## Appendix: The exponential leakage law in the thermal runaway limit

**Where the assumption enters.** An isothermal sensor at temperature $T$ sends all its leakage heat $P(T)$ through a constant thermal resistance $R$ to a coolant at $T_c$. With $\theta=T-T_c$ and $P_c=P(T_c)$, the steady state obeys

$$\theta=R\,P(T_c+\theta)\quad\Longleftrightarrow\quad RP_c=\theta\,e^{-g(\theta)},\qquad g(\theta)=\ln\frac{P(T_c+\theta)}{P_c}.$$

The assumption is $g=\gamma\theta$, where $\gamma$ is the logarithmic slope $d\ln P/dT$ at $T_c$. The right-hand side then rises from zero to its maximum $1/(e\gamma)$ at $\theta=1/\gamma$. A steady state therefore exists if and only if $\gamma RP_c\le 1/e$, and at the limit the sensor is $1/\gamma$ warmer than the coolant.

**Dropping it.** Let the leakage at fixed bias follow the generation law $P\propto T^2e^{-B/T}$, with $B=E/(2k_B)$ and constant activation parameter $E$. Then

$$\gamma=\frac{2}{T_c}+\frac{B}{T_c^2},\qquad g''(0)=-\frac{2}{T_c^2}-\frac{2B}{T_c^3}.$$

With $u=\gamma\theta$, the expansion is $g=u-\tfrac12\varepsilon u^2+\dots$, where

$$\varepsilon=-\frac{g''(0)}{\gamma^2}=\frac{2T_c(T_c+B)}{(B+2T_c)^2}.$$

For $T_c/B\to0$ at fixed $u$, $\varepsilon$ is of order $T_c/B$ and the cubic term is of order $(T_c/B)^2$. To first order, the function to maximise is

$$\ln(\gamma RP_c)=\ln u-u+\tfrac12\varepsilon u^2.$$

Its stationarity condition, $1/u-1+\varepsilon u=0$, gives $u=1+\varepsilon$. The shift of $u$ changes the maximum only at second order, so

$$\gamma RP_c\le\frac1e\left(1+\frac{\varepsilon}{2}\right),\qquad \theta_{\lim}=\frac{1+\varepsilon}{\gamma}.$$

**Check without expansion.** For the generation law, the condition $1/\theta=g'(\theta)$ reads $T^2=\theta(2T+B)$. Its one positive solution is

$$\theta_{\lim}=\frac{2T_c^2}{B+\sqrt{B^2+4T_c^2}},$$

and the limit is $RP_c\le\theta_{\lim}e^{-g(\theta_{\lim})}$.

**Size for a thin sensor.** Consider a model silicon sensor of thickness $d=$ 100 µm on a carbon-fibre support, with coolant at 250 K. The assumed parameters are $E=$ 1.2 eV, a leakage current density per volume of 10 mA/cm³ at $T_c$, and a bias of 600 V. The leakage power per area at $T_c$ is the product of current density, thickness and bias, 60 mW/cm². The resistance $R$ covers the whole path through the support to the coolant; $A$ is the sensor area.

| Leakage law | $\theta_{\lim}$ (K) | Largest $RA$ (K cm²/W) |
|---|---|---|
| Exponential | 8.37 | 51.3 |
| First correction | 8.92 | 53.0 |
| Generation law, unexpanded | 8.96 | 53.1 |

Here $\varepsilon=$ 0.0648. The first correction raises the permitted resistance by 3.2 percent and the temperature rise at the limit by 6.5 percent. These relative changes depend on $E$ and $T_c$, but not on thickness, bias or current density.

The sign holds beyond first order. Since $d^2\ln P/dT^2=-2/T^2-2B/T^3<0$, the generation law lies below its tangent exponential for every $\theta>0$. With $\gamma$ taken at the coolant temperature, the criterion $\gamma RP_c\le1/e$ is therefore sufficient for a steady state in this model, but no longer necessary.

The curve for the generation law peaks higher than the one for the exponential law. Each curve shows the value of $RA$ at which a temperature rise $\theta$ is a steady state, so its maximum is the largest permitted $RA$. The coolant temperature is fixed at 250 K, the activation parameter $E$ at 1.2 eV and the leakage power per area at $T_c$ at 60 mW/cm².

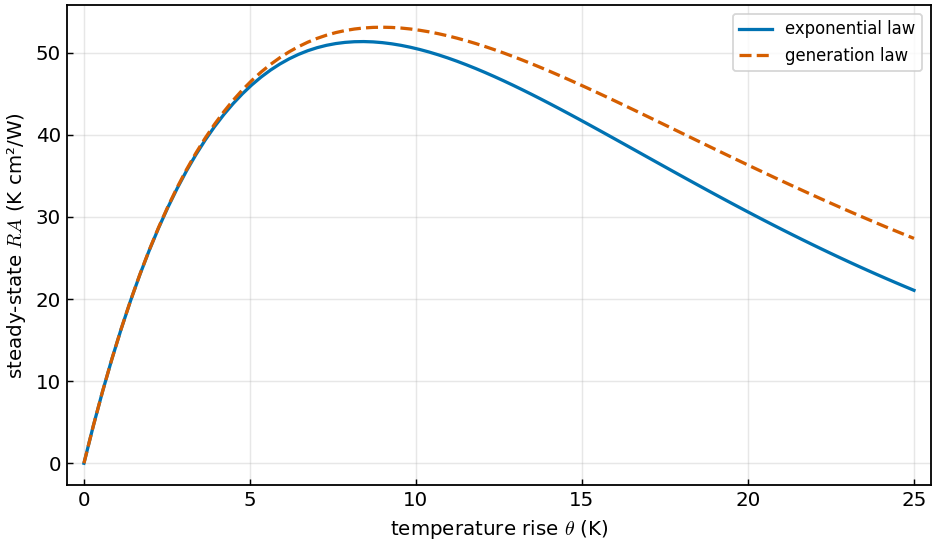

